At "the data". Photodetachment of IHI⁻ places the anion's vibrational wavefunction on the neutral surface near the transition state. Three successive bands, made for this exercise, lie at neutral energies of 112, 274 and 416 meV above an arbitrary zero, each with error σ = 2 meV. Their common full width at half maximum (FWHM), free of instrumental broadening, is W = 18.0 meV with error σ_W = 0.5 meV. The four errors are independent standard deviations. We seek the period and instability of the orbit behind the bands.

At "an unstable orbit". Assume a collinear model with two degrees of freedom and one isolated periodic orbit, on which the hydrogen shuttles between the iodines. The orbit has action S(E) = ∮p·dx, period T = dS/dE and Maslov index μ. Its monodromy matrix M maps transverse displacements and momenta through one period. The eigenvalues, taken positive, are exp(±λT), which defines the Lyapunov exponent λ > 0.

At "summing the returns". To leading order in ħ, Gutzwiller's trace formula gives the orbit's contribution to Tr (E − Ĥ)⁻¹ as a sum over returns r = 1, 2, …:

g(E) = (T/iħ) Σᵣ exp[ir(S/ħ − μπ/2)] / √|det(Mʳ − 1)|.

The determinant is [exp(rλT) − 1][exp(−rλT) − 1] = −4 sinh²(rλT/2). Return r therefore carries the factor

1/[2 sinh(rλT/2)] = Σₖ exp[−(k + ½)rλT], k = 0, 1, ….

For real E the double sum converges absolutely, so we may sum over r first. Each k gives a geometric series:

g(E) = (T/iħ) Σₖ zₖ/(1 − zₖ), zₖ = exp[iS/ħ − iμπ/2 − (k + ½)λT].

At "the poles". Continued to complex E, g has poles where zₖ = 1. Define real energies Eₙ by

S(Eₙ) = 2πħ(n + μ/4).

Treat T and λ as constant between Eₙ and the pole, so that S = S(Eₙ) + T(E − Eₙ). The condition becomes iT(E − Eₙ)/ħ = (k + ½)λT, or

E = Eₙ − iħλ(k + ½).

At a small distance δE from the pole, 1 − zₖ ≈ −iTδE/ħ, so the residue is 1. Each pole thus adds to the density of states, −Im Tr (E − Ĥ)⁻¹/π, a Lorentzian of FWHM (2k + 1)ħλ. The leading width is ħλ. Raising n by one adds h to S, so the spacing is h/T.

At "the spectrum". The trace weights all poles equally, whereas the spectrum weights them by the initial state. Assume that the model separates. The shuttle moves in a symmetric well with two turning points, so μ = 2. The I–I displacement q, with reduced mass m, sits on a barrier −mλ²q²/2 with constant λ. Assume the anion state to be an even shuttle function times exp(−mλq²/2ħ), and the transition moment to be constant. The spectrum is then the Fourier transform of the wavepacket's autocorrelation. Odd n vanish by parity, so adjacent bands are 2h/T apart.

At "the width". With τ = λt and ξ = q√(mλ/ħ), the transverse packet obeys i∂ψ/∂τ = −½∂²ψ/∂ξ² − ½ξ²ψ. Substitution confirms the solution

ψ = π^(−1/4) Q^(−1/2) exp[−Q*ξ²/(2Q)], Q = cosh τ + i sinh τ,

where Q* is the complex conjugate. Its overlap with the initial packet is √[2/(Q + Q*)], which for τ > 0 expands as

(cosh τ)^(−1/2) = √2 [exp(−τ/2) − ½ exp(−5τ/2) + …].

These are the poles k = 0, 2, …, with weights of alternating sign. Put ε = (E − Eₙ)/(ħλ). The substitution v = exp(2τ) turns the transform over all τ into a beta integral:

∫ exp(iετ)(cosh τ)^(−1/2) dτ = |Γ(¼ + iε/2)|²/√(2π).

This band peaks at Eₙ and falls to half height at ε = ±0.468. Hence W = κħλ with κ = 0.935.

The wings of the full band fall well below the Lorentzian of the leading pole, k = 0, when both are plotted against ε and scaled to unit height. Near the peak the two almost coincide, but the higher poles, chiefly k = 2 with its negative weight, pull the half-height points in from ε = ±½ to ±0.468.

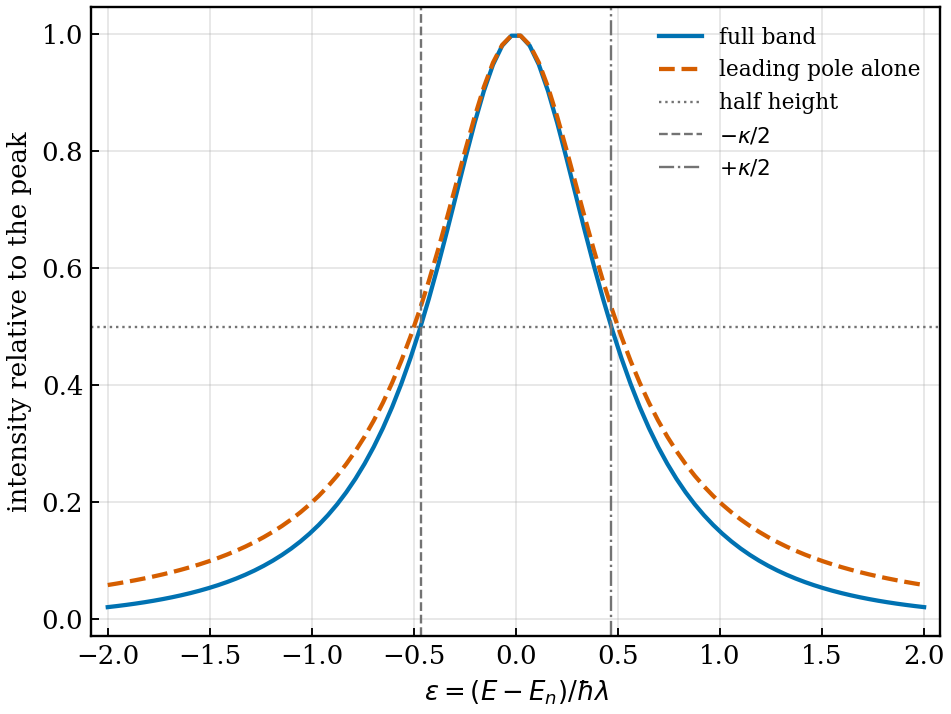

At "the inversion". Assume the orbit's energy to be a constant plus aν − bν², with ν = S/h, so that h/T = a − 2bν. Assign the bands to n = 0, 2, 4, that is, ν = 1/2, 5/2, 9/2. Taking differences removes the constant:

a = (−7E₀ + 10E₂ − 3E₄)/8,
b = (−E₀ + 2E₂ − E₄)/8.

At the middle band h/T = a − 5b, so

T = 4h/(E₄ − E₀), λ = W/(κħ), λT = 8πW/[κ(E₄ − E₀)].

At "the errors". To first order, each independent datum adds to a result's variance its own variance times the squared partial derivative. Therefore

σ_a = σ√158/8, σ_b = σ√6/8,
σ_T/T = √2 σ/(E₄ − E₀), σ_λ/λ = σ_W/W.

Since a and b share data, their covariance is (7 + 20 + 3)σ²/64 and their correlation coefficient is 0.974. The variance of a − 5b is then (158 − 300 + 150)σ²/64 = σ²/8, so h/T is better determined than a. T and λ share no data, and the stretching factor per period, Λ = exp(λT), has

σ_Λ/Λ = λT √[(σ_T/T)² + (σ_λ/λ)²].

At "the answer". The model's parameters, with T and Λ taken at the middle band, are

a = 88.5 ± 3.1 meV,
b = 2.5 ± 0.6 meV,
T = 54.4 ± 0.5 fs,
λ = 29.2 ± 0.8 ps⁻¹,
Λ = 4.9 ± 0.2.

The leading pole has FWHM ħλ = 19.2 meV, and its population decays in 1/λ = 34.2 fs. The width measurement dominates the error of Λ. Reading W directly as ħλ would lower λ by 6.5%, more than its statistical error of 2.8%. A wrong starting n or a wrong μ shifts every ν equally, which changes a but leaves b, T, λ and Λ as they are.